# Flexural frequencies of a uniform cantilever and a clamped-clamped beam

**Result.** A straight uniform beam of length $L$, Young's modulus $E$, density $\rho$, cross-sectional area $A$ and second moment of area $I$ has the flexural frequencies

$$f_n=\frac{\lambda_n^2}{2\pi L^2}\sqrt{\frac{EI}{\rho A}},\qquad n=1,2,3,\dots$$

where $\lambda_n$ is the $n$-th positive root, in increasing order, of

$$\cos\lambda\cosh\lambda=-1\ \text{(cantilever)},\qquad \cos\lambda\cosh\lambda=+1\ \text{(clamped-clamped)}.$$

| $n$ | $\lambda_n$, cantilever | $\lambda_n$, clamped-clamped |
|---|---|---|
| 1 | 1.8751 | 4.7300 |
| 2 | 4.6941 | 7.8532 |
| 3 | 7.8548 | 10.9956 |

**Conventions and premises.** The coordinate $x$ runs along the beam from $0$ to $L$, and $w(x,t)$ is the deflection along $z$. The height $z$ is measured from the centroid of the section, so that $\int z\,dA=0$, and $I=\int z^2\,dA$. The section is symmetric about the $xz$ plane. Primes are derivatives in $x$, dots are derivatives in $t$. The premises are those of Euler-Bernoulli theory:

- Cross-sections stay plane and normal to the bent axis, and slopes are small.
- Stresses transverse to the axis are zero.
- The kinetic energy of section rotation is left out.
- There is no damping, no load and no axial prestress, and energies are kept to second order in $w$.

The cantilever is clamped at $x=0$ and free at $x=L$. The other beam is clamped at both ends.

## Problem 1. Equation of motion and end conditions

Show that the beam obeys

$$\rho A\,\ddot w+EI\,w''''=0,$$

with $w=w'=0$ at a clamped end and $w''=w'''=0$ at a free end.

**Solution.** A plane section that stays normal to the axis turns by the slope $w'$. A fibre at height $z$ therefore has the axial strain $-z\,w''$ and the stress $-Ez\,w''$. The elastic energy per length is

$$\tfrac12E\,w''^2\int z^2\,dA=\tfrac12EI\,w''^2 .$$

The kinetic and elastic energies are

$$T=\tfrac12\int_0^L\rho A\,\dot w^2\,dx,\qquad U=\tfrac12\int_0^L EI\,w''^2\,dx .$$

Two integrations by parts give the variation of $U$:

$$\delta U=\Big[EI\,w''\,\delta w'-EI\,w'''\,\delta w\Big]_0^L+\int_0^L EI\,w''''\,\delta w\,dx .$$

For variations that vanish at the initial and final times, an integration by parts in time gives

$$\delta\!\int T\,dt=-\int\!\!\int_0^L\rho A\,\ddot w\,\delta w\,dx\,dt .$$

Hamilton's principle, $\delta\int(T-U)\,dt=0$, must hold for every admissible $\delta w$. Variations inside the beam yield the equation of motion. A clamp prescribes $w=w'=0$, so $\delta w$ and $\delta w'$ vanish there and the end terms drop out. At a free end $\delta w$ and $\delta w'$ are arbitrary and independent, so their factors $w'''$ and $w''$ must vanish.

## Problem 2. From frequency to wavenumber

Show that every harmonic motion $w=\phi(x)\,e^{-i\omega t}$ of either beam has $\omega^2>0$, and that with

$$k=\left(\frac{\rho A\,\omega^2}{EI}\right)^{1/4},\qquad \lambda=kL,$$

its frequency is $f=\dfrac{\lambda^2}{2\pi L^2}\sqrt{\dfrac{EI}{\rho A}}$ and its shape is

$$\phi=a\,(\cosh kx-\cos kx)+b\,(\sinh kx-\sin kx).$$

**Solution.** The equation of motion becomes $EI\,\phi''''=\rho A\,\omega^2\phi$. Multiply by $\phi^*$ and integrate by parts twice. The end terms contain $\phi^*\phi'''$ and $\phi^{*\prime}\phi''$, which vanish at clamped and at free ends. Hence

$$\omega^2\int_0^L\rho A\,|\phi|^2dx=\int_0^L EI\,|\phi''|^2dx\ \ge 0 .$$

The right side is zero if and only if $\phi''=0$ throughout. Then $\phi$ is linear, and $\phi(0)=\phi'(0)=0$ makes it zero. A motion therefore has $\omega^2>0$, and $k$ is real and positive.

The shape obeys $\phi''''=k^4\phi$, whose general solution is

$$\phi=a\cosh kx+b\sinh kx+c\cos kx+d\sin kx .$$

The clamp at $x=0$ requires $a+c=0$ and $k(b+d)=0$, which gives the stated shape. Solving the definition of $k$ for the frequency gives $\omega=k^2\sqrt{EI/(\rho A)}$, and $f=\omega/2\pi$ with $k=\lambda/L$ is the stated formula.

## Problem 3. Characteristic equation of the cantilever

Show that the cantilever requires $\cos\lambda\cosh\lambda=-1$, and that each root belongs to one shape up to a factor, with

$$\frac ba=-\frac{\cosh\lambda+\cos\lambda}{\sinh\lambda+\sin\lambda}.$$

**Solution.** The free-end conditions $\phi''(L)=0$ and $\phi'''(L)=0$, divided by $k^2$ and $k^3$, read

$$a(\cosh\lambda+\cos\lambda)+b(\sinh\lambda+\sin\lambda)=0,$$

$$a(\sinh\lambda-\sin\lambda)+b(\cosh\lambda+\cos\lambda)=0 .$$

A solution other than $a=b=0$ exists if and only if the determinant vanishes:

$$(\cosh\lambda+\cos\lambda)^2-(\sinh^2\lambda-\sin^2\lambda)=2+2\cos\lambda\cosh\lambda=0 .$$

Here $\cosh^2\lambda-\sinh^2\lambda=1$ and $\cos^2\lambda+\sin^2\lambda=1$ were used. Since $\sinh\lambda>\lambda\ge|\sin\lambda|$ for $\lambda>0$, the factor of $b$ in the first condition is positive, and that condition fixes $b/a$.

## Problem 4. Characteristic equation of the clamped-clamped beam

Show that clamps at both ends require $\cos\lambda\cosh\lambda=+1$, with

$$\frac ba=-\frac{\cosh\lambda-\cos\lambda}{\sinh\lambda-\sin\lambda}.$$

**Solution.** The conditions $\phi(L)=0$ and $\phi'(L)/k=0$ read

$$a(\cosh\lambda-\cos\lambda)+b(\sinh\lambda-\sin\lambda)=0,$$

$$a(\sinh\lambda+\sin\lambda)+b(\cosh\lambda-\cos\lambda)=0 .$$

Their determinant is

$$(\cosh\lambda-\cos\lambda)^2-(\sinh^2\lambda-\sin^2\lambda)=2-2\cos\lambda\cosh\lambda ,$$

and it must vanish. The inequality $\sinh\lambda>\sin\lambda$ lets the first condition fix $b/a$.

## Problem 5. Position of all roots

Show that the positive roots are

$$\lambda_n=\left(n\mp\tfrac12\right)\pi-(-1)^n\delta_n,\qquad 0<\delta_n<\frac{\pi}{2},\qquad \sin\delta_n=\frac1{\cosh\lambda_n},$$

with the upper sign for the cantilever and the lower sign for the clamped-clamped beam, one root for each $n\ge1$, and that $\delta_n\to0$ as $n\to\infty$.

**Solution.** Put $\lambda=2\theta$. The double-angle formulas give

$$\cos2\theta\cosh2\theta+1=2\left(\cos^2\theta\cosh^2\theta-\sin^2\theta\sinh^2\theta\right),$$

$$\cos2\theta\cosh2\theta-1=2\left(\cos^2\theta\sinh^2\theta-\sin^2\theta\cosh^2\theta\right).$$

*Cantilever.* At a root $\sin\theta\neq0$, since otherwise $\cos\theta$ would vanish too. The roots therefore solve $\cot\theta=s\tanh\theta$ with $s=\pm1$. The function $\cot\theta-s\tanh\theta$ has the derivative $-1/\sin^2\theta-s/\cosh^2\theta<0$ for $\theta>0$. On each interval $m\pi<\theta<(m+1)\pi$, $m=0,1,2,\dots$, it falls from $+\infty$ to $-\infty$ and has one zero for each $s$. Because $0<\tanh\theta<1$, these zeros lie in

- $(m+\tfrac14)\pi<\theta<(m+\tfrac12)\pi$ for $s=+1$, which is the root $n=2m+1$;
- $(m+\tfrac12)\pi<\theta<(m+\tfrac34)\pi$ for $s=-1$, which is the root $n=2m+2$.

*Clamped-clamped beam.* By the same argument $\cos\theta\neq0$ at a root, and the roots solve $\tan\theta=s\tanh\theta$. The function $\tan\theta-s\tanh\theta$ has the derivative $1/\cos^2\theta-s/\cosh^2\theta>0$ for $\theta>0$ wherever $\cos\theta\ne0$. On $0<\theta<\pi/2$ it rises from zero and has no zero. On each interval $(m-\tfrac12)\pi<\theta<(m+\tfrac12)\pi$, $m=1,2,\dots$, it rises from $-\infty$ to $+\infty$ and has one zero for each $s$. These lie in

- $(m-\tfrac14)\pi<\theta<m\pi$ for $s=-1$, which is the root $n=2m-1$;
- $m\pi<\theta<(m+\tfrac14)\pi$ for $s=+1$, which is the root $n=2m$.

Doubling $\theta$ places $\lambda_n$ within $\pi/2$ of $(n\mp\tfrac12)\pi$, above it for odd $n$ and below it for even $n$. This is the stated form. There $|\cos\lambda_n|=\sin\delta_n$, and the characteristic equations give $|\cos\lambda_n|=1/\cosh\lambda_n$. As $n$ grows, $\cosh\lambda_n\to\infty$, so $\delta_n\to0$.

The plot below shows $\cos\lambda+1/\cosh\lambda$ for the cantilever and $\cos\lambda-1/\cosh\lambda$ for the clamped-clamped beam; their positive zeros are the roots $\lambda_n$. The cantilever has one low root, at 1.8751, without a counterpart in the other beam. Beyond it the curves draw together, and root $n+1$ of the cantilever lies close to root $n$ of the clamped-clamped beam.

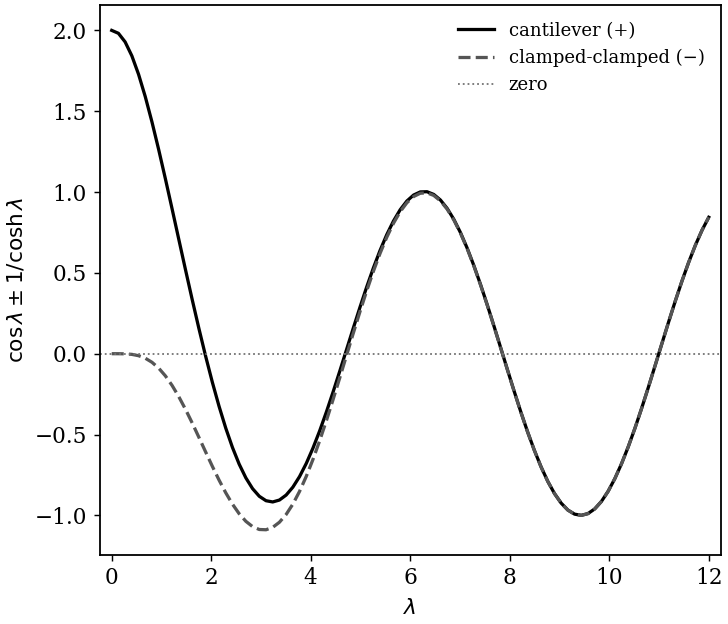

Numerical solution within these intervals gives the table at the head of the entry. Problems 2 to 5 together prove the result.

## Problem 6. Young's modulus along a cube axis

A beam of a cubic crystal has its axis along $[100]$. Show that the modulus to be used is

$$E_{100}=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}} .$$

**Solution.** Let $\varepsilon_1,\varepsilon_2,\varepsilon_3$ be the normal strains along the cube axes. In these axes the shear strains do not enter the normal stresses. Zero transverse stress means

$$C_{12}\varepsilon_1+C_{11}\varepsilon_2+C_{12}\varepsilon_3=0,\qquad C_{12}\varepsilon_1+C_{12}\varepsilon_2+C_{11}\varepsilon_3=0 .$$

Subtraction gives $(C_{11}-C_{12})(\varepsilon_2-\varepsilon_3)=0$. A stable crystal has $C_{11}>C_{12}$, so

$$\varepsilon_2=\varepsilon_3=-\frac{C_{12}}{C_{11}+C_{12}}\,\varepsilon_1 .$$

The axial stress is then

$$\sigma_1=C_{11}\varepsilon_1+2C_{12}\varepsilon_2=\left(C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}}\right)\varepsilon_1 ,$$

and the bracket, brought to a common denominator, is $E_{100}$.

## Problem 7. A diamond nanobeam

A diamond beam with its axis along $[100]$ has the length $L=$ 3 µm, a rectangular section of thickness $h=$ 100 nm and an assumed density of 3500 kg/m³. It bends in the thickness direction. The compiled values at 300 K (Ioffe Institute) are $C_{11}=$ 1079 GPa and $C_{12}=$ 124 GPa. Show that the model has these frequencies:

| Mode | Cantilever | Clamped-clamped |
|---|---|---|
| $f_1$ | 31.1 MHz | 198 MHz |
| $f_2$ | 195 MHz | 546 MHz |

Find also the length at which a cantilever of the same thickness and material has the $f_1$ of the clamped-clamped beam.

**Solution.** For a section of width $b$ and thickness $h$,

$$A=bh,\qquad I=b\int_{-h/2}^{h/2}z^2\,dz=\frac{bh^3}{12},\qquad \frac IA=\frac{h^2}{12}.$$

The width cancels, and the frequencies become

$$f_n=\frac{\lambda_n^2}{4\pi\sqrt3}\,\frac{h}{L^2}\sqrt{\frac{E_{100}}{\rho}} .$$

Problem 6 gives $E_{100}=$ 1053 GPa, hence $\sqrt{E_{100}/\rho}=$ 17.3 km/s. The factor in front of $\lambda_n^2$ is

$$\frac{1}{4\pi\sqrt3}\,\frac{h}{L^2}\sqrt{\frac{E_{100}}{\rho}}=8.86\ \text{MHz}.$$

Multiplication by the squares of the tabulated roots gives the four frequencies.

At equal length, the second clamp raises $f_1$ by the factor $(\lambda_1^{\text{cc}}/\lambda_1^{\text{c}})^2=$ 6.36, where c denotes the cantilever and cc the clamped-clamped beam. This ratio contains neither the modulus nor the density. Since $f_1\propto\lambda_1^2/L^2$, equal first frequencies require

$$L_{\text{c}}=L\,\frac{\lambda_1^{\text{c}}}{\lambda_1^{\text{cc}}}=1.19\ \text{µm}.$$